# Lattice mismatch caused by a source-flow error

## Problem

A cubic ternary layer $A_xB_{1-x}C$ grows from the vapour on a substrate of lattice parameter $a_0$. The metals A and B come from separate sources, and transport through the gas controls the supply of both. The ratio of the two source flows is wrong by a small relative error $e$.

(a) Solve for diffusion through a gas film and differentiate the composition to find the change of the relaxed mismatch.

(b) Derive the same result from superposition and mixing, without a derivative.

(c) State what each route assumes.

(d) For a model of the type AlInAs on InP, the pressure in the A source is 0.5 percent above its set value. Find the change of mismatch.

(e) Repeat (d) with the same relative pressure error in both sources.

(f) Find the perpendicular mismatch of the layer in (d) if it is coherent with a (001) substrate.

(g) Find the pressure error in the A source that changes the relaxed mismatch by 50 parts per million.

In parts (d) to (g), A stands for Al, B for In and C for As. The material and source parameters below are assumed values of a model system, so the numerical answers belong to that model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| lattice parameter of AC | $a_{AC}$ | 5.65 Å |
| lattice parameter of BC | $a_{BC}$ | 6.05 Å |
| lattice parameter of the substrate | $a_0$ | 5.87 Å |
| set pressure in each source | $P$ | 40000 Pa |
| vapour pressure of the A source | $p_A$ | 1200 Pa |
| vapour pressure of the B source | $p_B$ | 200 Pa |
| ratio of elastic constants of the layer | $C_{12}/C_{11}$ | 0.5 |

## Conventions

The molar flows $F_A$ and $F_B$ count source molecules, each carrying one metal atom. Their ratio is $R=F_A/F_B$. The error $e$ is defined by

$$R\;\longrightarrow\;R(1+e),$$

so that a positive $e$ means too much A relative to B.

The relaxed mismatch is

$$f=\frac{a-a_0}{a_0},$$

where $a$ is the lattice parameter the layer has when free of stress. All lattice parameters refer to one temperature. A positive $f$ means that the free layer is larger than the substrate. The symbol $\Delta f$ denotes the mismatch with the flow error minus the mismatch without it.

The result to be derived is, to first order in $e$,

$$\boxed{\Delta f=\frac{a_{AC}-a_{BC}}{a_0}\,x(1-x)\,e}$$

Here $x$ is the composition before the error. The initial layer need not be matched to the substrate.

## (a) First derivation: film diffusion and differentiation

**Step 1: flux through the film.** Let a stagnant, isothermal gas film of thickness $L$ cover the growing surface. The source molecules are dilute, with mole fraction $y_i$ and constant diffusivity $D_i$, where $i$ is A or B. The molar density of the gas is $n_g$. In steady state without reaction inside the film,

$$D_i\frac{d^2y_i}{dz^2}=0,$$

so $y_i$ is linear in the height $z$. With $y_i^{s}$ at the surface and $y_i^{b}$ at the outer edge, the flux towards the surface is

$$J_i=n_gD_i\,\frac{y_i^{b}-y_i^{s}}{L}.$$

Let the surface consume the molecules at the first-order rate $J_i=k_in_gy_i^{s}$. Equating the two expressions gives

$$y_i^{s}=\frac{y_i^{b}}{1+k_iL/D_i},\qquad
J_i=\frac{n_gy_i^{b}}{L/D_i+1/k_i}.$$

The denominator is the sum of a transport resistance and a surface resistance. Transport control is the limit $k_iL/D_i\to\infty$, in which

$$J_i=\frac{n_gD_i}{L}\,y_i^{b}.$$

**Step 2: composition.** Let the gas at the outer edge have the composition of the feed. With total molar flow $F_t$, this means $y_i^{b}=F_i/F_t$. Let every metal atom that arrives occupy a metal site of the crystal and stay there. Then

$$\frac{x}{1-x}=\frac{J_A}{J_B}=\kappa R,\qquad \kappa=\frac{D_A}{D_B}.$$

The film thickness, gas density and total flow have cancelled. Solving for $x$ gives

$$x=\frac{\kappa R}{1+\kappa R},\qquad 1-x=\frac{1}{1+\kappa R}.$$

**Step 3: sensitivity of the composition.** Differentiation at constant $\kappa$ gives

$$\frac{dx}{dR}=\frac{\kappa}{(1+\kappa R)^2}.$$

Multiplication by $R$ turns this into the response to a relative change of $R$:

$$R\frac{dx}{dR}=\frac{\kappa R}{1+\kappa R}\cdot\frac{1}{1+\kappa R}=x(1-x).$$

The flow error changes $R$ by $\Delta R=Re$. To first order,

$$\Delta x=x(1-x)\,e.$$

**Step 4: lattice parameter.** Vegard's law, taken as a premise, states

$$a(x)=x\,a_{AC}+(1-x)\,a_{BC}.$$

Its derivative is $da/dx=a_{AC}-a_{BC}$. The substrate parameter $a_0$ does not depend on the source flow, so

$$\Delta f=\frac{1}{a_0}\frac{da}{dx}\,\Delta x
=\frac{a_{AC}-a_{BC}}{a_0}\,x(1-x)\,e.$$

This is the boxed result.

## (b) Second derivation: superposition and mixing

This route uses neither the film nor the function $x(R)$. It follows the metal atoms deposited at one point of the wafer in a reactor of any shape.

**Step 1: deposition is proportional to flow.** In the moving gas, let the flux of dilute species $i$ be

$$\mathbf N_i=n_g\left[\mathbf u\,y_i-D_i\left(\nabla y_i+\alpha_iy_i\nabla\ln T\right)\right],\qquad \nabla\cdot\mathbf N_i=0,$$

where $\mathbf u$ is the gas velocity, $T$ the temperature and $\alpha_i$ the thermal-diffusion factor. These fields and coefficients do not depend on the small source flows. The boundary conditions are:

- $y_i=F_i/F_t$ at the inlet, with $F_t$ held fixed;
- $y_i=0$ on depositing surfaces, which expresses transport control;
- zero normal component of $\mathbf N_i$ on inert walls;
- zero normal gradient of $y_i$ at the outlet.

Suppose that this problem has one solution for each feed. Let $y_i$ be the solution for flow $F_i$. Multiply it by a constant $\lambda$. The transport equation is still satisfied because each term is linear in $y_i$. The last three boundary conditions also remain satisfied, and the inlet condition becomes that for flow $\lambda F_i$. Hence $\lambda y_i$ is the solution for the changed flow.

The deposition flux at the chosen point is therefore multiplied by $\lambda$ as well:

$$J_i=g_iF_i,$$

where $g_i$ depends on position and gas conditions but not on $F_i$.

**Step 2: the changed layer as a mixture.** In a fixed time and on a small fixed area, let the original flows deposit $n_A$ moles of A and $n_B$ moles of B. With $n=n_A+n_B$, the composition is $x=n_A/n$. Every deposited metal atom forms one formula unit of AC or BC.

Let the actual flows be $\lambda_AF_A$ and $\lambda_BF_B$. By the definition of $e$,

$$\frac{\lambda_A}{\lambda_B}=1+e.$$

The new amounts are

$$\lambda_An_A=\lambda_B(1+e)n_A,\qquad \lambda_Bn_B.$$

The common factor $\lambda_B$ changes the thickness of the deposit but not its composition. Apart from that factor, the new layer consists of the original $n$ moles and an additional

$$e\,n_A=e\,x\,n$$

moles of AC. A negative $e$ means that this amount of AC is removed.

**Step 3: weighted mean.** Vegard's law says that the relaxed lattice parameter is the mean of $a_{AC}$ and $a_{BC}$, weighted by formula units. The original $n$ moles contribute their mean $a$, and the added moles contribute $a_{AC}$. The new lattice parameter is

$$a'=\frac{n\,a+e\,x\,n\,a_{AC}}{n+e\,x\,n}=\frac{a+e\,x\,a_{AC}}{1+e\,x}.$$

Subtracting $a$ gives

$$a'-a=\frac{e\,x\,(a_{AC}-a)}{1+e\,x}.$$

The distance from the original mean to the AC end is

$$a_{AC}-a=a_{AC}-x\,a_{AC}-(1-x)\,a_{BC}=(1-x)(a_{AC}-a_{BC}).$$

After division by $a_0$,

$$\Delta f=\frac{a_{AC}-a_{BC}}{a_0}\,\frac{x(1-x)\,e}{1+x\,e}.$$

This expression holds for a finite error under the stated premises, with $1+e>0$.

**Step 4: small error.** For $|xe|\ll1$ the denominator is replaced by 1, which gives the boxed result. The first-order value divided by the finite-error value is $1+xe$, so the relative deviation of the first-order value is $xe$.

Step 4 is illustrated by plotting the first-order and finite-error values of $\Delta f$ against $e$, with $a_{AC}$ = 5.65 Å, $a_{BC}$ = 6.05 Å, $a_0$ = 5.87 Å and a layer matched before the error, for which $x$ = 0.450. The curves touch at $e=0$ and separate as the error grows. The first-order value is too large in magnitude for positive $e$ and too small for negative $e$.

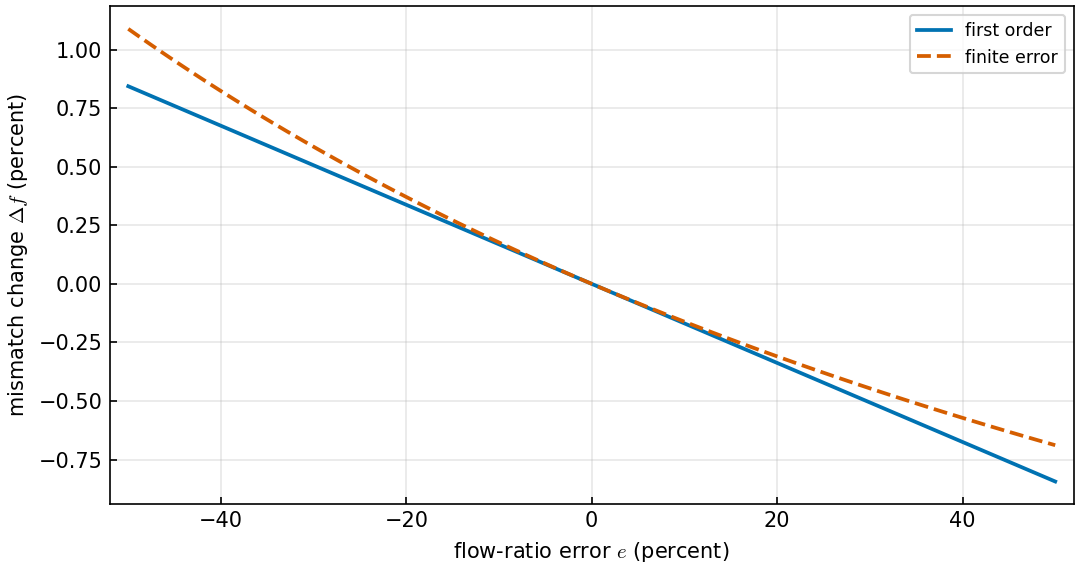

The two factors in $x(1-x)$ now have separate meanings. The factor $x$ measures how much AC the error adds, because the error acts on the A already supplied. The factor $1-x$ measures how far the original alloy lies from pure AC.

## (c) What each route assumes

**Premises shared by both routes**

- The source molecules are dilute, and their transport coefficients do not change with the source flows.
- Each arriving metal atom is incorporated on a metal site and remains there. The other sublattice is filled by C.
- The relaxed lattice parameter follows Vegard's law.
- The lattice parameters of the end compounds and substrate refer to the same temperature.
- The error is small enough for first order in $e$.

**Premises of the first route**

- The gas resistance is that of a stagnant, isothermal film with the same thickness for A and B.
- The gas at the outer edge of the film has the feed composition.
- No source molecules are created or consumed inside the film.

The limit of fast surface reaction fixes the value $\kappa=D_A/D_B$. For finite, constant $k_i$, the expression for $J_i$ in Step 1 gives

$$\kappa=\frac{L/D_B+1/k_B}{L/D_A+1/k_A}.$$

This is still independent of $R$, so Steps 3 and 4 remain unchanged. The mismatch formula therefore also holds for a mixed transport and surface resistance of this linear form.

If $\kappa$ itself varies with $R$, define $m=d\ln\kappa/d\ln R$. Then

$$d\ln\frac{x}{1-x}=(1+m)\,d\ln R,$$

and the right-hand side of the boxed result acquires the factor $1+m$. Constancy of $\kappa$ corresponds to $m=0$.

**Premises of the second route**

- The transport problem is linear in each source species and has one solution for each feed.
- The velocity, temperature and total inlet flow are unchanged by the error.
- Species A and B do not react with each other in the gas.

This route permits depletion along the reactor, a non-uniform temperature and thermal diffusion, since these are contained in $g_i$. It needs no film thickness.

**Different use of Vegard's law.** The first route needs the slope of $a(x)$ at the working composition. For a differentiable but curved $a(x)$, its Step 4 gives

$$\Delta f=\frac{1}{a_0}\frac{da}{dx}\,x(1-x)\,e.$$

The second route uses the weighted mean itself, so its Step 3 requires the linear law.

## (d) Pressure error in the A source

**Initial composition.** Let the set flows give a layer matched to the substrate. Setting $a(x)=a_0$ yields

$$x_0=\frac{a_0-a_{BC}}{a_{AC}-a_{BC}}.$$

The model has $x_0$ = 0.450.

**From pressure to flow.** A fixed molar flow $F_c$ of carrier gas enters the A source. The gas leaves saturated with A vapour at the partial pressure $p_A$, which is fixed by the source temperature. The carrier has the remaining partial pressure $P-p_A$. For ideal gases, the ratio of molar flows equals the ratio of partial pressures:

$$F_A=F_c\,\frac{p_A}{P-p_A}.$$

Let the actual pressure be $P(1+\delta)$, with $\delta$ = 0.5 percent. The B flow is correct, so the ratio error is

$$e=\frac{P-p_A}{P(1+\delta)-p_A}-1
=-\frac{P\delta}{P(1+\delta)-p_A}.$$

To first order in $\delta$, this becomes

$$e=-\frac{P}{P-p_A}\,\delta.$$

The minus sign follows from dilution: at higher source pressure, the same carrier flow takes up less A vapour.

**Numerical result.** The finite expression for $e$ is inserted into the boxed result and, as a check, into the finite-error formula of part (b).

| Quantity | Value |
|---|---|
| flow-ratio error $e$ | −0.513 percent |
| composition change $x_0(1-x_0)e$ | −0.00127 |
| coefficient $(a_{AC}-a_{BC})/a_0$ | −0.0681 |
| $\Delta f$, boxed result | 86.5 parts per million |
| $\Delta f$, finite-error formula | 86.7 parts per million |

The mismatch change is positive. The layer loses A, and AC has the smaller lattice parameter, so the free layer expands.

**Check for a common slip.** The error $e$ belongs to the ratio $F_A/F_B$, not to the fraction $x$. Writing $\Delta x=xe$ omits the factor $1-x$ and overstates the magnitude by $1/(1-x_0)$ = 1.82 in this model.

## (e) The same pressure error in both sources

Let the B source obey the same saturation law, with its own fixed carrier flow. Both source pressures become $P(1+\delta)$. The ratio is multiplied by

$$1+e=\frac{P-p_A}{P(1+\delta)-p_A}\cdot\frac{P(1+\delta)-p_B}{P-p_B}.$$

Subtracting 1 and combining the fractions gives

$$e=-\frac{P\delta\,(p_A-p_B)}{[P(1+\delta)-p_A]\,(P-p_B)}.$$

If the vapour pressures were equal, the error would cancel. For the model values, $e$ = −0.0129 percent and the boxed result gives $\Delta f$ = 2.17 parts per million. This is less than one tenth of the change in part (d). The mismatch depends on the difference between the relative flow errors, which is small here although each flow is wrong.

## (f) Perpendicular mismatch of a coherent layer

A coherent layer on a (001) substrate takes the in-plane lattice parameter $a_0$. Its in-plane strain relative to the relaxed layer is

$$\varepsilon_\parallel=\frac{a_0-a}{a}.$$

The top surface is free, so linear elasticity of a cubic crystal requires zero normal stress:

$$C_{11}\varepsilon_\perp+2C_{12}\varepsilon_\parallel=0,\qquad
\varepsilon_\perp=-\frac{2C_{12}}{C_{11}}\,\varepsilon_\parallel.$$

The perpendicular lattice parameter is

$$a_\perp=a(1+\varepsilon_\perp)=a+\frac{2C_{12}}{C_{11}}(a-a_0).$$

Subtracting and dividing by $a_0$ gives

$$\frac{a_\perp-a_0}{a_0}=\left(1+\frac{2C_{12}}{C_{11}}\right)f.$$

The layer in part (d) was matched before the error, so $f=\Delta f$. Its perpendicular mismatch is 173 parts per million. 

## (g) Pressure tolerance

Let $f_{\rm tol}$ be the permitted magnitude of the relaxed mismatch change. The boxed result gives the permitted ratio error

$$|e|_{\rm tol}=\frac{a_0\,f_{\rm tol}}{|a_{AC}-a_{BC}|\,x_0(1-x_0)}.$$

The first-order pressure relation of part (d) then gives

$$|\delta|_{\rm tol}=\frac{P-p_A}{P}\,|e|_{\rm tol}.$$

For 50 parts per million, the ratio tolerance is 0.296 percent and the pressure tolerance is 0.288 percent. The error of 0.5 percent in part (d) exceeds this tolerance.

The dependence on composition follows from

$$x(1-x)=\frac14-\left(x-\frac12\right)^2.$$

For fixed lattice parameters and fixed $f_{\rm tol}$, the permitted ratio error is smallest at $x=1/2$. The model composition gives $x_0(1-x_0)$ = 0.247, compared with the maximum of $1/4$.